# Aharonov–Bohm scattering of a Dirac particle

## 1. Premises and conventions

I derive the amplitude for a Dirac particle scattered by a thin tube of magnetic flux, its dependence on spin, and the transport cross-section. I work from four premises.

1. A single particle of charge $-e$ (with $e>0$), rest energy $\Delta\ge 0$ and limiting speed $v$ obeys the Dirac equation with kinetic momentum $\boldsymbol\Pi=-i\hbar\nabla+e\mathbf A$. Its energy is $E>\Delta$, and the time factor is $e^{-iEt/\hbar}$.
2. The tube lies along the $z$ axis, and the particle has no momentum along it. In polar coordinates $(r,\varphi)$ the beam arrives from $\varphi=\pi$ and travels towards $\varphi=0$. The scattering angle is therefore $\varphi$, with $0<\varphi<2\pi$. Cross-sections are taken per unit length of tube and are lengths.
3. The field is static, axially symmetric and confined to a radius $R$:
$$\mathbf A=\frac{\hbar}{e}\,\frac{a(r)}{r}\,\hat{\boldsymbol\varphi},\qquad a(r)=\alpha\quad\text{for } r\ge R .$$
The flux inside a circle of radius $r$ is $a(r)h/e$, so the total flux is $\alpha h/e$. The profile $a(r)$ is bounded, piecewise continuous and $O(r^2)$ at the axis. I take $\alpha$ to be non-integer and write $\alpha=N+\gamma$, with $N$ an integer and $0<\gamma<1$.
4. The particle can enter the tube, no other potential acts, and the wave function is bounded on the axis.

I use the abbreviations

$$k=\frac{\sqrt{E^2-\Delta^2}}{\hbar v},\qquad \eta=\sqrt{\frac{E-\Delta}{E+\Delta}},\qquad \rho=kr,\qquad \xi=kR .$$

By a thin tube I mean the limit $\xi\to0$, taken in each partial wave with the shape of $a$, as a function of $r/R$, held fixed.

## 2. Radial equations

In the Dirac representation the Hamiltonian has diagonal blocks $\pm\Delta$ and off-diagonal blocks $v\,\boldsymbol\sigma\cdot\boldsymbol\Pi$. With $\Pi_z=0$ it couples component 1 of the four-spinor to component 4, and component 2 to component 3. I label these pairs by $s=+1$ and $s=-1$, the sign of the spin along $z$ in the upper component. Each pair obeys $H_s\psi=E\psi$ with

$$H_s=\begin{pmatrix}\Delta & v\,\Pi_{-s}\\ v\,\Pi_{s} & -\Delta\end{pmatrix},\qquad \Pi_{s}=\Pi_x+is\,\Pi_y=-i\hbar\,e^{is\varphi}\left(\partial_r+\frac{is}{r}\,\partial_\varphi-\frac{s\,a}{r}\right). \tag{1}$$

The operator $\Pi_s$ changes the angular index by $s$, so for each integer $l$ I set

$$\psi=\begin{pmatrix}u(r)\,e^{il\varphi}\\ i\eta\,w(r)\,e^{i(l+s)\varphi}\end{pmatrix},\qquad m=sl,\qquad \mu(r)=m+s\,a(r).$$

Since $(E+\Delta)\eta=(E-\Delta)/\eta=\hbar vk$, the lower and upper rows of the Dirac equation become

$$u'-\frac{\mu(r)}{r}\,u=-k\,w,\qquad w'+\frac{\mu(r)+1}{r}\,w=k\,u. \tag{2}$$

The rest energy now enters through $k$ alone. The coefficients in (2) are bounded for $r>0$, so $u$ and $w$ are continuous even where $a(r)$ jumps.

Outside the tube $\mu(r)$ is the constant $\mu=s(l+\alpha)$; from here on $\mu$ without an argument means this value. The Bessel recurrences $J_\nu'\mp\nu J_\nu/\rho=\mp J_{\nu\pm1}$ show that the general exterior solution is

$$\begin{pmatrix}u\\ w\end{pmatrix}=A\begin{pmatrix}J_\mu(\rho)\\ J_{\mu+1}(\rho)\end{pmatrix}+B\begin{pmatrix}J_{-\mu}(\rho)\\ -J_{-\mu-1}(\rho)\end{pmatrix}. \tag{3}$$

The two columns are independent because $\mu$ is not an integer.

Continued to $r\to0$, the first column is bounded for $\mu>0$ and the second for $\mu<-1$. One value of $l$ has $-1<\mu<0$, and I call it the critical channel. There each column has one divergent component, and both columns are square-integrable at the origin with the measure $r\,dr$. Boundedness would exclude both, and integrability would admit both. I therefore let the finite core determine $B/A$.

## 3. What the core selects

I introduce the integrating factor

$$G(r)=\exp\left[-\int_r^R\frac{\mu(r')}{r'}\,dr'\right],$$

which is positive, equals 1 at $r=R$, and is proportional to $r^m$ near the axis. Equations (2) then read

$$(u/G)'=-k\,w/G,\qquad (rGw)'=k\,rG\,u .$$

At $k=0$ the solutions are $(u,w)=(G,0)$ and $(u,w)=(0,R/(rG))$. The first is bounded on the axis for $m\ge0$, the second for $m\le-1$. I insert the bounded one on the right-hand sides and integrate outwards from the axis. This gives the other component to first order in $k$, and each further pair of iterations brings a factor $\xi^2$:

$$\begin{aligned} m\ge0:&\quad \frac{w(R)}{u(R)}=c_+\,\xi\,[1+O(\xi^2)], & c_+&=\frac1{R^2}\int_0^R rG^2\,dr,\\ m\le-1:&\quad \frac{u(R)}{w(R)}=-c_-\,\xi\,[1+O(\xi^2)], & c_-&=\int_0^R\frac{dr}{rG^2}. \end{aligned} \tag{4}$$

Both integrals converge in their ranges of $m$. They depend on the shape of the profile and not on $R$, and both are positive.

Continuity of $u$ and $w$ at $r=R$ fixes the coefficients in (3) up to a common factor:

$$A=u(R)\,J_{-\mu-1}(\xi)+w(R)\,J_{-\mu}(\xi),\qquad B=u(R)\,J_{\mu+1}(\xi)-w(R)\,J_{\mu}(\xi). \tag{5}$$

With (4) and the leading term $J_\nu(\xi)\simeq(\xi/2)^\nu/\Gamma(\nu+1)$, I obtain

$$\begin{aligned} m\ge0:&\quad \frac BA\simeq\frac{\Gamma(-\mu)}{\Gamma(\mu+2)}\,\bigl[1-2(\mu+1)c_+\bigr]\left(\frac\xi2\right)^{2\mu+2},\\ m\le-1:&\quad \frac AB\simeq-\frac{\Gamma(1+\mu)}{\Gamma(1-\mu)}\,\bigl[1+2\mu c_-\bigr]\left(\frac\xi2\right)^{-2\mu}. \end{aligned} \tag{6}$$

Now I let $\xi\to0$.

- For $m\ge0$ and $\mu>-1$ the ratio $B/A$ vanishes. For $m\ge0$ and $\mu<-1$ it diverges, since its bracket exceeds 1 and cannot vanish.
- For $m\le-1$ and $\mu<0$ the ratio $A/B$ vanishes. For $m\le-1$ and $\mu>0$ it diverges, again because its bracket exceeds 1.

Every channel with $\mu>0$ thus keeps the first column of (3), and every channel with $\mu<-1$ keeps the second. In both cases $u=J_{|l+\alpha|}(\rho)$.

The critical channel keeps the first column if $m\ge0$ and the second if $m\le-1$. There the integer $m$ equals $\mu-s\alpha$ with $-1<\mu<0$, so $m\ge0$ when $s\alpha<0$ and $m\le-1$ when $s\alpha>0$. Its index is $l_c=-N-(1+s)/2$. The upper component of the thin tube is therefore $u=J_{\nu_l}(\rho)$ with

$$\nu_l=\begin{cases}-|l+\alpha| & \text{if } l=l_c \text{ and } s\alpha<0,\\ \;\;\,|l+\alpha| & \text{otherwise.}\end{cases} \tag{7}$$

The constants $c_\pm$ have dropped out, so the limit is the same for every profile allowed by premise 3. For $s\alpha>0$ the divergence of the critical channel sits in the lower component, and for $s\alpha<0$ in the upper one.

## 4. Summing the partial waves

It is enough to sum the upper component $\psi_1$, because (1) gives the lower one as $\psi_2=v\,\Pi_s\psi_1/(E+\Delta)$. I normalise each partial wave so that its incoming part equals that of the plane wave $e^{i\rho\cos\varphi}=\sum_l i^lJ_l(\rho)e^{il\varphi}$. This defines the factors $S_l$ through

$$u\to\frac{1}{\sqrt{2\pi\rho}}\left[(-1)^l\,e^{-i(\rho-\pi/4)}+S_l\,e^{i(\rho-\pi/4)}\right],\qquad \rho\to\infty. \tag{8}$$

From $J_\nu(\rho)\to\sqrt{2/(\pi\rho)}\,\cos(\rho-\pi\nu/2-\pi/4)$ it follows that

$$\psi_1=\sum_{l=-\infty}^{\infty}(-1)^l\,e^{-i\pi\nu_l/2}\,J_{\nu_l}(\rho)\,e^{il\varphi},\qquad S_l=(-1)^l\,e^{-i\pi\nu_l}. \tag{9}$$

These $S_l$ do not tend to 1 at large $|l|$, so I perform the sum at finite $\rho$ and take the far field afterwards. I begin with $s\alpha>0$, where $\nu_l=|l+\alpha|$ for all $l$. For $\nu>0$ and $\rho>0$, Schläfli's integral for the modified Bessel function $I_\nu(-i\rho)$ reads

$$e^{-i\pi\nu/2}J_\nu(\rho)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{-i\rho\cos\theta}\,e^{-i\nu\theta}\,d\theta-\frac{\sin\pi\nu}{\pi}\int_0^\infty e^{i\rho\cosh\lambda-\nu\lambda}\,d\lambda .$$

**First integral.** It is even in $\nu$, so I may replace $|l+\alpha|$ by $l+\alpha$. It is then the $l$-th Fourier coefficient of the function $e^{-i\rho\cos\theta-i\alpha\theta}$ on $-\pi<\theta<\pi$. Since $(-1)^le^{il\varphi}=e^{il(\varphi-\pi)}$, the sum over $l$ is the Fourier series of this smooth function at the interior point $\theta=\varphi-\pi$. It converges to $e^{i\rho\cos\varphi-i\alpha(\varphi-\pi)}$.

**Second integral.** The product $(-1)^l\sin\pi|l+\alpha|$ equals $\sin\pi\alpha$ for $l\ge-N$ and $-\sin\pi\alpha$ for $l\le-N-1$. Two geometric series appear under the integral:

$$\sum_{l\ge-N}e^{-(l+\alpha)\lambda+il\varphi}=\frac{e^{-iN\varphi}\,e^{-\gamma\lambda}}{1-e^{-\lambda+i\varphi}},\qquad -\sum_{l\le-N-1}e^{(l+\alpha)\lambda+il\varphi}=\frac{e^{-iN\varphi}\,e^{\gamma\lambda}}{1-e^{\lambda+i\varphi}} .$$

For $0<\varphi<2\pi$ their partial sums are bounded by constants times $e^{-\gamma\lambda}$ and $e^{-(1-\gamma)\lambda}$, so dominated convergence justifies summing under the integral. The second result is the first with $\lambda\to-\lambda$, and the two join into one integral over the real line:

$$\psi_1=e^{i\rho\cos\varphi-i\alpha(\varphi-\pi)}-\frac{\sin\pi\alpha}{\pi}\,e^{-iN\varphi}\int_{-\infty}^{\infty}\frac{e^{i\rho\cosh\lambda}\,e^{-\gamma\lambda}}{1-e^{-\lambda+i\varphi}}\,d\lambda. \tag{10}$$

The first term is the incident wave. The gradient of its phase $-\alpha(\varphi-\pi)$ cancels $e\mathbf A$ in $\boldsymbol\Pi$, which leaves a uniform kinetic momentum $\hbar k$ along $x$. This confirms the normalisation chosen in (8).

I define the amplitude by writing the second term of (10) as $f(\varphi)\,e^{ikr}/\sqrt r$ for $r\to\infty$ at fixed $\varphi$. The phase $\rho\cosh\lambda$ is stationary at $\lambda=0$ and nowhere else, and the factor multiplying the oscillation is smooth and decays exponentially. The method of stationary phase gives the integral as

$$\sqrt{\frac{2\pi}{\rho}}\;\frac{e^{i\rho+i\pi/4}}{1-e^{i\varphi}} .$$

Using $1-e^{i\varphi}=-2i\,e^{i\varphi/2}\sin(\varphi/2)$, I find for $s\alpha>0$

$$f=C\,\frac{e^{-i(N+1/2)\varphi}}{\sin(\varphi/2)},\qquad C=\frac{e^{-i\pi/4}\sin\pi\alpha}{\sqrt{2\pi k}}. \tag{11}$$

## 5. The opposite spin

For $s\alpha<0$ one term of (9) is different. With $\nu=|l_c+\alpha|=-s(l_c+\alpha)$, the change in $\psi_1$ is $(-1)^{l_c}e^{il_c\varphi}$ times

$$e^{i\pi\nu/2}J_{-\nu}(\rho)-e^{-i\pi\nu/2}J_\nu(\rho)\;\to\;\frac{2i\sin\pi\nu}{\sqrt{2\pi\rho}}\,e^{i(\rho-\pi/4)} .$$

The incoming parts cancel, so the incident wave is unchanged. Since $(-1)^{l_c}\sin\pi\nu=-s\sin\pi\alpha$ and $l_c=-(N+\tfrac12)-\tfrac s2$, the amplitude (11) gains the term $-2is\,C\,e^{-i(N+1/2)\varphi}e^{-is\varphi/2}$. Adding this term is the same as multiplying (11) by

$$1-2is\,\sin(\varphi/2)\,e^{-is\varphi/2}=e^{-is\varphi},$$

a factor of unit modulus. I can now write both cases in one formula:

$$\boxed{\,f_s(\varphi)=\frac{e^{-i\pi/4}\sin\pi\alpha}{\sqrt{2\pi k}}\;\frac{e^{i(l_0-1/2)\varphi}}{\sin(\varphi/2)}\,},\qquad l_0=\begin{cases}-N, & s\alpha>0,\\ -N-s, & s\alpha<0.\end{cases} \tag{12}$$

The integer $l_0$ has a direct meaning. Inserting (7) in (9) gives $S_l=e^{-i\pi\alpha}$ for $l\ge l_0$ and $S_l=e^{i\pi\alpha}$ for $l<l_0$. The sequence $S_l$ has a single step, and the spin shifts the position of that step by one unit.

For either sign of $\alpha$, the value of $l_0$ for $s=-1$ exceeds that for $s=+1$ by one. Hence

$$f_-(\varphi)=e^{i\varphi}f_+(\varphi). \tag{13}$$

On the two upper components of the four-spinor, the scattering matrix $\mathrm{diag}(f_+,f_-)$ is therefore a scalar times $e^{-i\varphi\sigma_z/2}$. This is the rotation of the spin about the tube through the scattering angle. A spin that arrives along the momentum leaves along the momentum, so helicity is conserved.

## 6. Cross-sections

The probability current belonging to (1) is $v\,\psi^\dagger(\sigma_x,\,s\sigma_y)\,\psi$. From $\psi_2=v\,\Pi_s\psi_1/(E+\Delta)$, the incident wave has the spinor $(1,\eta)$ and the scattered wave in the far field has the spinor $(1,\eta e^{is\varphi})$. The incident current is then $2v\eta$ along $x$, and the scattered current is $2v\eta\,|f_s|^2/r$ radially outwards.

I define $d\sigma$ as the scattered current through the arc $r\,d\varphi$ divided by the incident current. The spinor factors cancel:

$$\boxed{\,\frac{d\sigma}{d\varphi}=|f_s|^2=\frac{\sin^2\pi\alpha}{2\pi k\,\sin^2(\varphi/2)}\,}. \tag{14}$$

This does not depend on $s$. The current has no cross terms between the two blocks, so (14) holds for any polarisation of the beam. It is even in $\alpha$, periodic in $\alpha$ with period 1, and symmetric under $\varphi\to2\pi-\varphi$.

Near the forward direction (14) grows as $\varphi^{-2}$, and its integral over angle diverges. The transport cross-section weights each angle by the fraction of forward momentum lost, $1-\cos\varphi=2\sin^2(\varphi/2)$. This weight cancels the angular dependence:

$$\boxed{\,\sigma_{\rm tr}=\int_0^{2\pi}(1-\cos\varphi)\,\frac{d\sigma}{d\varphi}\,d\varphi=\int_0^{2\pi}\frac{\sin^2\pi\alpha}{\pi k}\,d\varphi=\frac{2\sin^2\pi\alpha}{k}\,}. \tag{15}$$

Equations (12), (14) and (15) hold under premises 1–4 for a thin tube, with the far field taken at fixed nonzero scattering angle.

## 7. A tube of finite radius

At finite $\xi$ both columns of (3) contribute. I compare the large-$\rho$ form of $AJ_\mu+BJ_{-\mu}$ with (8) and use $(-1)^le^{-i\pi\mu}=e^{-i\pi s\alpha}$. Since $A$ and $B$ can be taken real,

$$S_l=e^{-i\pi s\alpha}\,\frac{A+Be^{i\pi\mu}}{A+Be^{-i\pi\mu}}=e^{2i\delta_l},\qquad \delta_l=-\frac{\pi s\alpha}{2}+\arctan\frac{B\sin\pi\mu}{A+B\cos\pi\mu}, \tag{16}$$

with the phase shift $\delta_l$ defined modulo $\pi$.

By (8), a departure of $S_l$ from its thin-tube value adds that departure, multiplied by $e^{-i\pi/4}e^{il\varphi}/\sqrt{2\pi k}$, to the amplitude. The sum of these additions converges: at fixed $\xi$ and large $|\mu|$ the expansions behind (6) proceed in $\xi^2/|\mu|$, and the gamma functions in (6) make the admixture fall factorially.

For the thin tube, (12) shows that $(1-e^{i\varphi})f$ is a single Fourier term with coefficient proportional to $-2i\sin\pi\alpha=S_{l_0}-S_{l_0-1}$. Including the additions, I have at any radius

$$(1-e^{i\varphi})\,f(\varphi)=\frac{e^{-i\pi/4}}{\sqrt{2\pi k}}\sum_l\,(S_l-S_{l-1})\,e^{il\varphi}. \tag{17}$$

Because $1-\cos\varphi=\tfrac12|1-e^{i\varphi}|^2$, Parseval's theorem gives

$$\sigma_{\rm tr}(R)=\frac1{2k}\sum_l|S_l-S_{l-1}|^2=\frac2k\sum_l\sin^2(\delta_l-\delta_{l-1}). \tag{18}$$

A single step of size $\pi\alpha$ in $\delta_l$ reproduces (15).

**Spin at finite radius.** Equations (2) keep their form under $(u,w)\to(w,-u)$ together with $\mu(r)\to-1-\mu(r)$. This substitution maps the channel $(s,l)$ onto $(-s,l+s)$, and it sends $(A,B)$ to $(-B,A)$, which leaves the value of (16) unchanged. So $S_{l+1}$ for $s=-1$ equals $S_l$ for $s=+1$, and (17) shows that (13) holds at every radius. The spin changes the phase of the amplitude and leaves its modulus alone.

Equations (2) are also unchanged when $s$, $l$ and $a(r)$ are all reversed. Combined with the previous map, this shows that $\sigma_{\rm tr}(R)$ is unchanged when the field is reversed.

**Flux shell.** For a definite profile I put all the flux on the surface $r=R$, so that $a=0$ inside. The interior solution is then

$$(u,w)=\bigl(J_m(\rho),\,J_{m+1}(\rho)\bigr), \tag{19}$$

and $G=(r/R)^m$ gives $c_+=1/(2m+2)$ and $c_-=1/(2|m|)$.

I take $s=+1$ and $0<\alpha<1$. The lowest power of $\xi$ in (6) belongs to the critical channel $l=-1$, where $\mu=\alpha-1$ and $c_-=\tfrac12$. Calling its ratio $A/B$ by the name $\epsilon$, I find from (16) that $\delta_{-1}\simeq\pi\alpha/2+\epsilon\sin\pi\alpha$, while $\delta_0\simeq-\pi\alpha/2$. To first order in $\epsilon$, (18) becomes

$$\sigma_{\rm tr}(R)\simeq\frac{2\sin^2\pi\alpha}{k}\,\bigl(1+2\epsilon\cos\pi\alpha\bigr),\qquad \epsilon\simeq-\frac{\Gamma(1+\alpha)}{\Gamma(2-\alpha)}\left(\frac\xi2\right)^{2-2\alpha}. \tag{20}$$

## 8. The pseudo-flux of a pentagonal disclination

I model graphene as a honeycomb lattice with an assumed nearest-neighbour hopping $-t$ and an assumed bond length $d$. The origin is the centre of a hexagon. The bonds from a site of sublattice $\mathrm A$ to its three neighbours on sublattice $\mathrm B$ are

$$\mathbf d_n=d\left(-\sin\frac{2\pi n}{3},\;\cos\frac{2\pi n}{3}\right),\qquad n=0,1,2 .$$

The $\mathrm A$ sites lie at $\mathbf d_0$ and the $\mathrm B$ sites at $-\mathbf d_0$, up to lattice vectors. With $\mathbf K=(4\pi/(3\sqrt3\,d),\,0)$, I write the amplitude on sublattice $X$ in terms of envelopes for the two valleys $\pm\mathbf K$:

$$\Psi(\mathbf r)=e^{i\mathbf K\cdot\mathbf r}F_X(\mathbf r)+e^{-i\mathbf K\cdot\mathbf r}F'_X(\mathbf r).$$

I keep the first order in gradients of the envelopes, which is the premise $kd\ll1$. The bond sums are $\sum_ne^{i\mathbf K\cdot\mathbf d_n}=0$ and $\sum_ne^{i\mathbf K\cdot\mathbf d_n}\mathbf d_n=\tfrac32d\,(i,1)$. With them, the hopping equation turns into $H_+\chi=E\chi$ for each of the spinors

$$\chi_1=(F_{\mathrm A},\,F_{\mathrm B}),\qquad \chi_2=(F'_{\mathrm B},\,-F'_{\mathrm A}),$$

with $\Delta=0$, no vector potential, and $v=3td/(2\hbar)$. Here the two spinor components label sublattices.

Let $\mathcal C$ be the rotation through $\pi/3$ about the origin. It exchanges the sublattices. With $\omega=e^{2\pi i/3}$, one has $e^{i\mathbf K\cdot\mathcal C\mathbf r}=\omega^{-1}e^{-i\mathbf K\cdot\mathbf r}$ for $\mathbf r$ on $\mathrm A$ and $e^{i\mathbf K\cdot\mathcal C\mathbf r}=\omega\,e^{-i\mathbf K\cdot\mathbf r}$ for $\mathbf r$ on $\mathrm B$, so it exchanges the valleys too. The envelopes of the function $\Psi(\mathcal C\mathbf r)$ are therefore

$$\tilde F_{\mathrm A}=\omega F'_{\mathrm B},\qquad \tilde F_{\mathrm B}=\omega^{-1}F'_{\mathrm A},\qquad \tilde F'_{\mathrm A}=\omega^{-1}F_{\mathrm B},\qquad \tilde F'_{\mathrm B}=\omega F_{\mathrm A},$$

with the right-hand sides taken at $\mathcal C\mathbf r$. Let $\tau_x$ be the matrix that swaps $\chi_1$ and $\chi_2$. Since $\mathrm{diag}(\omega,-\omega^{-1})=i\,e^{i\pi\sigma_z/6}$, these relations combine into

$$\tilde\chi(r,\varphi)=i\tau_x\,e^{i\pi\sigma_z/6}\,\chi(r,\varphi+\pi/3). \tag{21}$$

To make the disclination I remove a wedge of angle $\pi/3$ with its apex at the origin and join the edges. The central hexagon becomes a pentagon, and the lattice amplitude must repeat after five steps of $\mathcal C$.

I diagonalise $\tau_x$ with the combinations $(\chi_1+\tau\chi_2)/\sqrt2$, where $\tau=\pm1$, and take a wave with angular dependence $e^{i(j-\sigma_z/2)\varphi}$. Each application of (21) multiplies it by $i\tau\,e^{i\pi j/3}$. Five applications must give 1, so $i\tau\,e^{5\pi ij/3}=1$, which is solved by

$$j=\frac65\left(l+\frac12+\frac\tau4\right),\qquad l\ \text{an integer}. \tag{22}$$

For comparison, I remove the vector potential outside a flux tube by multiplying the $s=+1$ wave of section 2 by $e^{i\alpha\varphi}$. The result has the same angular form, with $j=l+\tfrac12+\alpha$. The disclination thus has two effects in (22). The factor $6/5$ is the ratio of the full angle to the angle of the remaining sector, and describes the cone. The shift is that of a flux

$$\alpha=\tau/4,$$

defined modulo 1. It is a pseudo-flux: it comes from joining the lattice, with no magnetic field, and has opposite signs for the two valley combinations.

For the illustration I define a planar model that keeps this pseudo-flux and replaces the factor $6/5$ by 1. Its core is a flux shell of assumed radius $R$ that does not couple the two values of $\tau$. As part of the model, I take the shell to carry exactly $\alpha=\tau/4$, with no integer added. Its cross-sections are those of the pseudo-flux on a flat sheet, with the conical geometry removed by construction.

Both values of $\tau$ have $\sin^2\pi\alpha=\tfrac12$. In the thin limit (14) and (15) therefore give, for any valley state of the beam,

$$\frac{d\sigma}{d\varphi}=\frac{1}{4\pi k\,\sin^2(\varphi/2)},\qquad \sigma_{\rm tr}=\frac1k=\frac{3td}{2E}. \tag{23}$$

Both values of $\tau$ also have $l_0=0$ in (12), so their amplitudes are equal and opposite, and the amplitude matrix is proportional to $\tau_x$. On the ray $\varphi=\pi$ the incident phase in (10) is the same for both. A wave that arrives along this ray in one valley is thus scattered straight back in the other.

## 9. Numerical illustration

I assume a hopping energy $t$ of 3 eV, a bond length $d$ of 0.14 nm and a core radius $R$ of 0.3 nm, and take an electron of energy 0.1 eV above the Dirac point. All the numbers below belong to the planar model with these parameters.

The speed $v$ is 9.57 × 10⁵ m/s, and the wave number $k=E/(\hbar v)$ is 0.159 nm⁻¹. The two expansion parameters are $kd$ = 0.0222 and $\xi$ = 0.0476. The thin-tube result (23) gives:

| Scattering angle $\varphi$ | $d\sigma/d\varphi$ (nm per radian) |
|---|---|
| $\pi/3$ | 2.01 |
| $\pi/2$ | 1.00 |
| $\pi$ | 0.501 |

The thin-tube transport cross-section is 6.300 nm. This is 10.5 times the diameter of the core, and by (23) it is set by the wavelength.

For the core of finite radius I insert (19) in (5), compute the phase shifts from (16), and sum (18) over neighbouring pairs of the channels $-2\le l\le1$. The result is 6.267 nm for either sign of the pseudo-flux. It lies 0.52 percent below the thin-tube value, and the leading correction (20) gives 0.51 percent. At this energy the formula $\sigma_{\rm tr}=2\sin^2(\pi\alpha)/k$ thus reproduces the transport cross-section of the model's pseudo-flux to better than one percent.

Compared with the thin-tube value (23), the transport cross-section of the flux shell falls steadily as the core widens, as the plot against $R$ shows for $E$ = 0.1 eV and $\alpha=1/4$. The sum (18), taken here over the channels $-3\le l\le2$, stays close to the thin-tube value while $\xi\ll1$ and has dropped to about half of it at $\xi=1$, where $R$ = 6.30 nm. The leading correction (20) follows this decline roughly up to that radius and overstates it for the widest cores shown.

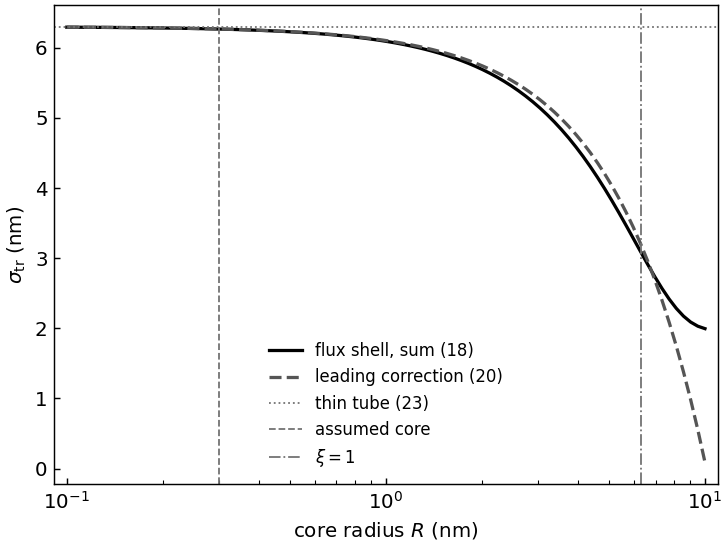

